# Triangular lattice in a magnetic field: flux periodicity and the quarter-flux Chern insulator

The spectrum of an electron hopping between nearest neighbours of a triangular lattice repeats when the magnetic flux through each triangle grows by one flux quantum $h/e$, which is two quanta per unit cell. Half a quantum per triangle turns the spectrum upside down, $E\to-E$. At a quarter of a quantum per triangle there are two bands, which fill the ranges $\sqrt3\,t\le|E|\le2\sqrt3\,t$ for hopping strength $t$ and carry Chern numbers $\pm1$. These statements are derived below from five premises.

## 1. Premises and conventions

**P1. Lattice.** The sites are $\mathbf r=m\mathbf a_1+n\mathbf a_2$, with integers $m,n$, on an infinite plane. The six nearest neighbours of a site lie at $\pm\mathbf a_1,\pm\mathbf a_2,\pm\mathbf a_3$, where

$$\mathbf a_1=a\,(1,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad \mathbf a_3=-\mathbf a_1-\mathbf a_2 .$$

A unit cell consists of one upward and one downward triangle, each of area $A_\triangle=\sqrt3\,a^2/4$.

**P2. States.** Each site carries one orbital $|m,n\rangle$, and these orbitals are orthonormal. The electrons have charge $-e$ with $e>0$, occupy a single spin state and do not interact. The on-site energy, including any uniform Zeeman shift, is the zero of energy.

**P3. Hopping.** At zero field the matrix element between nearest neighbours is $-t$, with $t>0$. All longer hops are zero.

**P4. Field.** A uniform field $B\hat{\mathbf z}=\nabla\times\mathbf A$ leaves $t$ unchanged and multiplies the hop from $\mathbf r$ to $\mathbf r'$ by the Peierls factor

$$\exp\left(-\frac{ie}{\hbar}\int_{\mathbf r}^{\mathbf r'}\mathbf A\cdot d\mathbf l\right),$$

with the integral taken along the straight bond.

**P5. Transport.** The Hall conductivity is the linear response at zero temperature, with the Fermi level in a gap.

The field is measured by the flux per triangle in units of $\Phi_0=h/e$:

$$f=\frac{BA_\triangle}{\Phi_0}. \tag{1}$$

The flux per unit cell is then $2f\Phi_0$. Wave vectors are given by their components $k_j=\mathbf k\cdot\mathbf a_j$. Because $\mathbf a_1\times\mathbf a_2$ points along $+\hat{\mathbf z}$, the coordinates $(k_1,k_2)$ have the same orientation as $(k_x,k_y)$, which matters for the sign of a Chern number.

## 2. The Hamiltonian

Let $U_j$ be the unitary operator that moves the electron by $\mathbf a_j$ and attaches the Peierls factor. Its adjoint makes the reverse hop, so

$$H=-t\sum_{j=1}^{3}\left(U_j+U_j^\dagger\right). \tag{2}$$

A gauge change $\mathbf A\to\mathbf A+\nabla\chi$ multiplies each hop by $e^{-ie[\chi(\mathbf r')-\chi(\mathbf r)]/\hbar}$. This is the unitary transformation $|\mathbf r\rangle\to e^{-ie\chi(\mathbf r)/\hbar}|\mathbf r\rangle$, so the spectrum does not depend on the gauge and we may choose a convenient one.

Treat $m$ and $n$ as continuous coordinates in the plane and take $\mathbf A=2f\Phi_0\,m\nabla n$. Since $\nabla m\times\nabla n=\hat{\mathbf z}/(2A_\triangle)$, its curl is $B\hat{\mathbf z}$, as required. With $e\Phi_0/\hbar=2\pi$ the Peierls factor becomes $\exp(-4\pi if\int m\,dn)$.

Start each bond at $(m,n)$. Along $\mathbf a_1$ the coordinate $n$ is constant and the integral vanishes. Along $\mathbf a_2$ it equals $m$. Along $\mathbf a_3$ the coordinate $n$ drops by one while the mean of the first coordinate is $m-\tfrac12$, so it equals $-(m-\tfrac12)$. Therefore

$$\begin{aligned}
U_1|m,n\rangle&=|m+1,n\rangle,\\
U_2|m,n\rangle&=e^{-4\pi ifm}\,|m,n+1\rangle,\\
U_3|m,n\rangle&=e^{2\pi if(2m-1)}\,|m-1,n-1\rangle .
\end{aligned} \tag{3}$$

The steps $\mathbf a_1,\mathbf a_2,\mathbf a_3$, in that order, go anticlockwise round an upward triangle. The steps $\mathbf a_2,\mathbf a_1,\mathbf a_3$ go clockwise round a downward one. Multiplying the factors in (3), with the rightmost operator acting first, gives

$$U_3U_2U_1=e^{-2\pi if},\qquad U_3U_1U_2=e^{+2\pi if}. \tag{4}$$

Both kinds of triangle thus contribute $e^{-2\pi if}$ to an anticlockwise circuit and the conjugate factor to a clockwise one.

## 3. Magnetic translations

Define the unitary operators

$$M_1|m,n\rangle=e^{-4\pi ifn}\,|m+1,n\rangle,\qquad M_2|m,n\rangle=|m,n+1\rangle .$$

The operator $M_2$ commutes with every $U_j$, because no phase in (3) depends on $n$. The operator $M_1$ commutes with $U_1$, because its phase does not depend on $m$. It also commutes with $U_2$: both orders of the product take $|m,n\rangle$ to $e^{-4\pi if(m+n+1)}|m+1,n+1\rangle$. By (4), $U_3=e^{-2\pi if}U_1^\dagger U_2^\dagger$, so $M_1$ commutes with $U_3$ as well.

Both magnetic translations are therefore symmetries of $H$. Applying them to $|m,n\rangle$ in the two orders gives

$$M_1M_2=e^{-4\pi if}\,M_2M_1 . \tag{5}$$

If the flux per cell is a fraction $2f=p/q$ in lowest terms, $M_1^q$ commutes with $M_2$. Bloch's theorem then applies with a magnetic cell of $q$ sites, and there are $q$ bands.

## 4. How the spectrum depends on the flux

### One quantum per triangle

Under $f\to f+1$ the phases in (3) are multiplied by $e^{-4\pi im}$ and $e^{2\pi i(2m-1)}$. Both equal one for integer $m$, so

$$H(f+1)=H(f). \tag{6}$$

### Half a quantum per triangle

Under $f\to f+\tfrac12$ the operator $U_1$ is unchanged, $U_2$ is multiplied by $e^{-2\pi im}=1$, and $U_3$ is multiplied by $e^{i\pi(2m-1)}=-1$.

Now introduce the gauge transformation $G|m,n\rangle=(-1)^{m+n}|m,n\rangle$, for which $G=G^\dagger=G^{-1}$. A hop along $\mathbf a_1$ or $\mathbf a_2$ changes $m+n$ by one, and a hop along $\mathbf a_3$ changes it by two. Conjugation with $G$ hence reverses the signs of $U_1$ and $U_2$ and preserves that of $U_3$. The flux shift and $G$ together reverse all three:

$$G\,H\!\left(f+\tfrac12\right)G=-H(f). \tag{7}$$

Every energy $E$ at flux $f$ has a partner $-E$ at flux $f+\tfrac12$. Adding one quantum per unit cell leaves the algebra (5) as it was, but inverts the spectrum.

### Reversing the field

Complex conjugation in the site basis turns each phase in (3) into its value at $-f$, so $H(-f)=H(f)^*$. A Hermitian operator and its complex conjugate have the same spectrum. Writing $\Sigma(f)$ for the spectrum and using (6) and (7), we have

$$\Sigma(f+1)=\Sigma(f)=\Sigma(-f),\qquad \Sigma\!\left(\tfrac12\pm f\right)=-\Sigma(f). \tag{8}$$

The interval $0\le f\le\tfrac14$ thus determines the spectrum at every flux. Its end point $f=\tfrac14$ is mapped to itself by $f\to\tfrac12-f$, so the spectrum there is symmetric about $E=0$.

### No shorter period exists

The diagonal element $\langle\mathbf r|H^3|\mathbf r\rangle$ is the same on every site, because the magnetic translations connect all sites and commute with $H$. It is therefore the third moment $\langle E^3\rangle$ of the density of states per site.

It is also a sum over closed paths of three hops. Six triangles meet at a site, and each can be circled in two senses. By (4), six of these twelve paths contribute $(-t)^3e^{-2\pi if}$ and six contribute the conjugate, so

$$\langle E^3\rangle=-12\,t^3\cos 2\pi f . \tag{9}$$

Any period of the density of states must be a period of (9), and so an integer. With (6), the smallest period is **one flux quantum per triangle, or two per unit cell**.

### The band at zero field

The function

$$F(x,y)=\left|1+e^{ix}+e^{-iy}\right|^2=3+2\left[\cos x+\cos y+\cos(x+y)\right] \tag{10}$$

is the squared modulus of a sum of three unit complex numbers, so $0\le F\le9$. It equals $9$ at $x=y=0$ and vanishes at $x=y=2\pi/3$, where the three numbers are the cube roots of unity. By continuity it takes every value in between.

At $f=0$ plane waves diagonalise (2), with

$$E=-2t\left[\cos k_1+\cos k_2+\cos(k_1+k_2)\right]=t\left[3-F(k_1,k_2)\right].$$

Hence $\Sigma(0)=[-6t,3t]$, and (8) gives $\Sigma(\tfrac12)=[-3t,6t]$.

## 5. The Bloch Hamiltonian at quarter flux

Set $f=\tfrac14$, a flux $h/4e$ per triangle. The phases of $U_2$ and $U_3$ in (3) become $(-1)^m$ and $-i(-1)^m$. By (5), $M_1$ and $M_2$ anticommute, while $M_1^2$ is the plain translation by $2\mathbf a_1$ and commutes with $M_2$. The magnetic cell contains two sites, labelled $s=0$ for even $m$ and $s=1$ for odd $m$.

Up to normalisation the Bloch basis is

$$|\mathbf k,s\rangle=\sum_{m\equiv s\ (\mathrm{mod}\ 2)}\ \sum_n e^{i(k_1m+k_2n)}\,|m,n\rangle . \tag{11}$$

Shifting $k_1$ by $\pi$ multiplies this state by $(-1)^s$, and shifting $k_2$ by $2\pi$ leaves it unchanged. The magnetic Brillouin zone (MBZ) can therefore be taken as $0\le k_1<\pi$, $0\le k_2<2\pi$.

Apply (3) to (11) and relabel the summation indices:

$$\begin{aligned}
U_1|\mathbf k,s\rangle&=e^{-ik_1}\,|\mathbf k,1-s\rangle,\\
U_2|\mathbf k,s\rangle&=(-1)^s e^{-ik_2}\,|\mathbf k,s\rangle,\\
U_3|\mathbf k,s\rangle&=-i(-1)^s e^{i(k_1+k_2)}\,|\mathbf k,1-s\rangle .
\end{aligned}$$

Let the Pauli matrices act on $s$, with $\sigma_z=+1$ for $s=0$. Exchanging the two sites is $\sigma_x$, the factor $(-1)^s$ is $\sigma_z$, and $-i\sigma_x\sigma_z=-\sigma_y$. Thus

$$U_1=e^{-ik_1}\sigma_x,\qquad U_2=e^{-ik_2}\sigma_z,\qquad U_3=-e^{i(k_1+k_2)}\sigma_y .$$

Their product $U_3U_2U_1=-\sigma_y\sigma_z\sigma_x=-i$ agrees with (4). Inserting them in (2) gives

$$H(\mathbf k)=2t\,\mathbf g\cdot\boldsymbol\sigma,\qquad \mathbf g=\big(-\cos k_1,\ \cos(k_1+k_2),\ -\cos k_2\big). \tag{12}$$

## 6. Bands and gap

Different Pauli matrices anticommute and each squares to one, so $H(\mathbf k)^2=4t^2|\mathbf g|^2$. The matrix (12) is also traceless, so its two eigenvalues are opposite:

$$\boxed{E_\pm(\mathbf k)=\pm2t\sqrt{S},\qquad S=\cos^2k_1+\cos^2k_2+\cos^2(k_1+k_2)} \tag{13}$$

This has the symmetry about zero required by (8). To find the range of $S$, use $\cos^2x=\tfrac12(1+\cos2x)$ in each term and compare with (10):

$$S=\tfrac32+\tfrac14\left[F(2k_1,2k_2)-3\right]=\tfrac34+\tfrac14F(2k_1,2k_2).$$

So $S$ covers the interval from $\tfrac34$, reached at $k_1=k_2=\pi/3$, to $3$, reached at $k_1=k_2=0$. The bands therefore fill

$$\boxed{\sqrt3\,t\le|E|\le2\sqrt3\,t} \tag{14}$$

Each band has width $W=\sqrt3\,t$. They are separated by a direct gap $\Delta=2\sqrt3\,t$, twice the band width. Each band holds one state per magnetic cell, so the lower band is full at one electron per two sites.

The two bands come closest at $k=\pi/3$ and $2\pi/3$ in the plot of (13) along the line $k_1=k_2=k$ at $f=\tfrac14$, where they touch the marked gap edges $\pm\sqrt3\,t$. They reach their outer edges $\pm2\sqrt3\,t$ at $k=0$ and $\pi$, so this one line shows the full width of each band and the gap, twice as wide, between them.

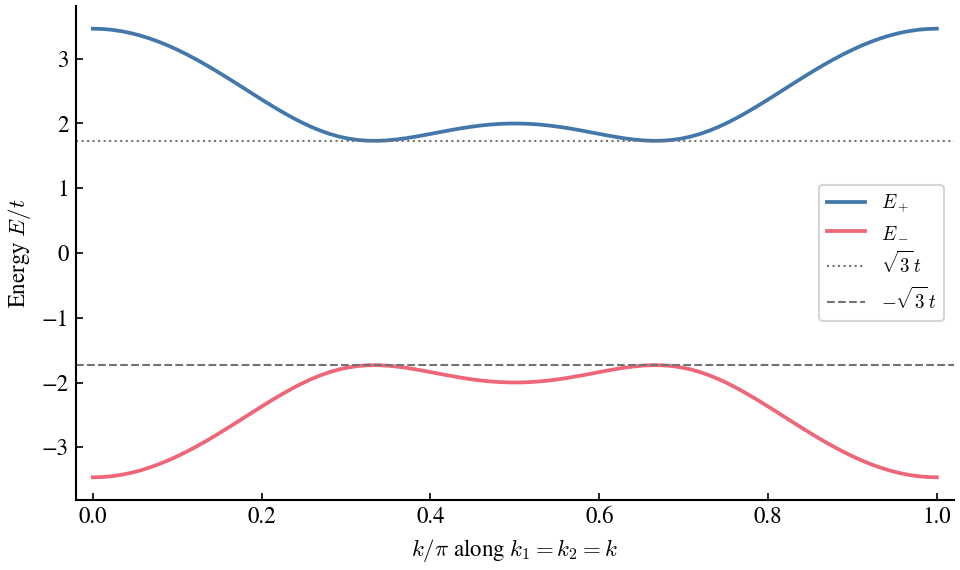

## 7. Chern numbers

### Definition

For a normalised eigenvector $u(\mathbf k)$ of (12), and with $\partial_j=\partial/\partial k_j$, the Berry connection, Berry curvature and Chern number are defined as

$$\mathcal A_j=i\,u^\dagger\partial_ju,\qquad \Omega=\partial_1\mathcal A_2-\partial_2\mathcal A_1,\qquad C=\frac1{2\pi}\int_{\mathrm{MBZ}}\Omega\,dk_1\,dk_2 .$$

Since $|\mathbf g|^2=S\ge\tfrac34$, the unit vector $\hat{\mathbf g}=\mathbf g/\sqrt S$ is a smooth function of $\mathbf k$.

### Curvature of the lower band

Write $\hat{\mathbf g}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. The eigenvector of $\hat{\mathbf g}\cdot\boldsymbol\sigma$ with eigenvalue $-1$ is

$$u_-=\begin{pmatrix}e^{-i\varphi}\sin(\theta/2)\\ -\cos(\theta/2)\end{pmatrix}.$$

It gives $\mathcal A_j=\sin^2(\theta/2)\,\partial_j\varphi$, and so

$$\Omega_-=\tfrac12\sin\theta\,(\partial_1\theta\,\partial_2\varphi-\partial_2\theta\,\partial_1\varphi)=\tfrac12\,\hat{\mathbf g}\cdot(\partial_1\hat{\mathbf g}\times\partial_2\hat{\mathbf g}). \tag{15}$$

The last form contains no angles and extends to the poles by continuity. Derivatives of the factor $1/\sqrt S$ produce vectors parallel to $\mathbf g$, which drop out of the triple product. It follows that $\Omega_-=\mathbf g\cdot(\partial_1\mathbf g\times\partial_2\mathbf g)/(2S^{3/2})$.

Abbreviate the cosines of $k_1$, $k_2$ and $k_1+k_2$ as $c_1,c_2,c_3$, and their sines as $s_1,s_2,s_3$. From (12),

$$\partial_1\mathbf g=(s_1,-s_3,0),\qquad \partial_2\mathbf g=(0,-s_3,s_2),\qquad \partial_1\mathbf g\times\partial_2\mathbf g=-(s_2s_3,\ s_1s_2,\ s_1s_3).$$

The addition theorems $s_3=s_1c_2+c_1s_2$ and $s_1s_2=c_1c_2-c_3$ reduce the triple product to

$$\mathbf g\cdot(\partial_1\mathbf g\times\partial_2\mathbf g)=s_3(c_1s_2+s_1c_2)-c_3s_1s_2=1-c_1c_2c_3 .$$

Squaring the second addition theorem gives $(1-c_1^2)(1-c_2^2)=(c_1c_2-c_3)^2$, which rearranges to $S=1+2c_1c_2c_3$. The triple product is therefore $(3-S)/2$, and

$$\Omega_-=\frac{3-S}{4\,S^{3/2}} . \tag{16}$$

The curvature depends on $\mathbf k$ through the energy alone and is nowhere negative. It rises from zero at the bottom of the lower band, where $S=3$, to $\sqrt3/2$ at the top, where $S=\tfrac34$.

### The integral

The vector $\hat{\mathbf g}$ has period $2\pi$ in both $k_1$ and $k_2$. It thus defines a smooth map to the unit sphere from the torus $0\le k_1,k_2<2\pi$, which consists of two magnetic zones. The Jacobian of this map is $J=\hat{\mathbf g}\cdot(\partial_1\hat{\mathbf g}\times\partial_2\hat{\mathbf g})=2\Omega_-$.

The degree theorem for smooth maps from a closed oriented surface to the sphere states that $\int J\,dk_1\,dk_2=4\pi N$. Here $N$ is the sum of the signs of $J$ over the preimages of any one point of the sphere, provided that $J\neq0$ at each of them.

Choose the south pole, $\hat{\mathbf g}=(0,0,-1)$. Its preimages satisfy $c_1=0$, $c_3=0$ and $c_2>0$. The first condition gives $k_1=\pi/2$ or $3\pi/2$. The second then gives $k_2=0$ or $\pi$, and the third selects $k_2=0$. At both resulting points $S=1$, so $J=1$ by (16), and $N=2$.

The integral of $\Omega_-=J/2$ over the torus is consequently $4\pi$. Because $S$ has period $\pi$ in $k_1$, each of the two magnetic zones contributes $2\pi$, and the lower band has $C_-=1$.

The upper eigenvector of $\hat{\mathbf g}\cdot\boldsymbol\sigma$ is the lower eigenvector of $-\hat{\mathbf g}\cdot\boldsymbol\sigma$. Expression (15) is odd in $\hat{\mathbf g}$, so $\Omega_+=-\Omega_-$. At $f=\tfrac14$, therefore,

$$\boxed{C_-=+1,\qquad C_+=-1} \tag{17}$$

At $f=\tfrac34$, equation (7) shows that the lower band consists of the upper-band states of $f=\tfrac14$, transformed by $G$. This transformation shifts $\mathbf k$ by $(\pi,\pi)$, which does not change an integral over the zone. The lower band thus has $C_-=-1$ at $f=\tfrac34$, and by (6) also at $f=-\tfrac14$.

## 8. Hall response

Define $\sigma_{xy}$ by $j_x=\sigma_{xy}\mathcal E_y$, where $\mathbf j$ is the sheet current density and $\boldsymbol{\mathcal E}$ the electric field. Under P2 and P5 the Thouless–Kohmoto–Nightingale–den Nijs formula applies. In the conventions above it says that $\sigma_{xy}$ is $-e^2/h$ times the sum of the Chern numbers of the filled bands. With the lower band filled at $f=\tfrac14$,

$$\sigma_{xy}=-\frac{e^2}{h}. \tag{18}$$

The half-filled lattice is a Chern insulator: it has the gap $\Delta$ and a nonzero quantised Hall conductivity. Its electron density is one per four triangles, and (1) turns this into

$$n_e=\frac1{4A_\triangle}=\frac{eB}{h}, \tag{19}$$

or one electron per flux quantum. The Středa formula, valid while the Fermi level stays in the gap, gives $\partial n_e/\partial B=-\sigma_{xy}/e=e/h$. The density at which this gap occurs therefore follows the line $n_e=eB/h$ as the field moves away from quarter flux, for as long as the gap stays open.

## 9. Numerical illustration: a WSe₂/WS₂ moiré band

Two aligned triangular lattices with constants $b<b'$ have parallel reciprocal vectors, the shortest of lengths $4\pi/(\sqrt3\,b)$ and $4\pi/(\sqrt3\,b')$. Their differences define a triangular moiré lattice of period $bb'/(b'-b)$. The compiled bulk lattice constants (listed in arXiv:1605.07067) are 3.153 Å for WS₂ and 3.282 Å for WSe₂. For aligned layers that keep these constants, the period is 8.02 nm. We work with the rounded period $a$ = 8 nm.

Model one moiré band by P1–P5, with one orbital per moiré cell and an assumed hopping $t$ = 2 meV. The energies and Chern numbers below belong to this model, while the fields follow from the period alone.

A triangle has area $A_\triangle$ = 27.7 nm². By (1), the spectrum repeats after a field step $\Phi_0/A_\triangle$ = 149 T. The table follows one full period.

| $f$ | $B$ (T) | Spectrum (meV) | $C_-$ |
|---|---|---|---|
| $0$ | 0 | −12 to 6 | single band |
| $1/4$ | 37.3 | −6.93 to −3.46 and 3.46 to 6.93 | $+1$ |
| $1/2$ | 74.6 | −6 to 12 | single band |
| $3/4$ | 112 | −6.93 to −3.46 and 3.46 to 6.93 | $-1$ |
| $1$ | 149 | −12 to 6 | single band |

Quarter flux is reached at 37.3 T. By (14), the two bands there are each 3.46 meV wide and are separated by $\Delta$ = 6.93 meV, which corresponds to $\Delta/k_B$ = 80.4 K. By (19), the lower band is full at a density of 9.02 × 10¹¹ cm⁻². At that field and density the model is a Chern insulator with $\sigma_{xy}=-e^2/h$, a Hall resistance of magnitude $h/e^2$ = 25813 Ω.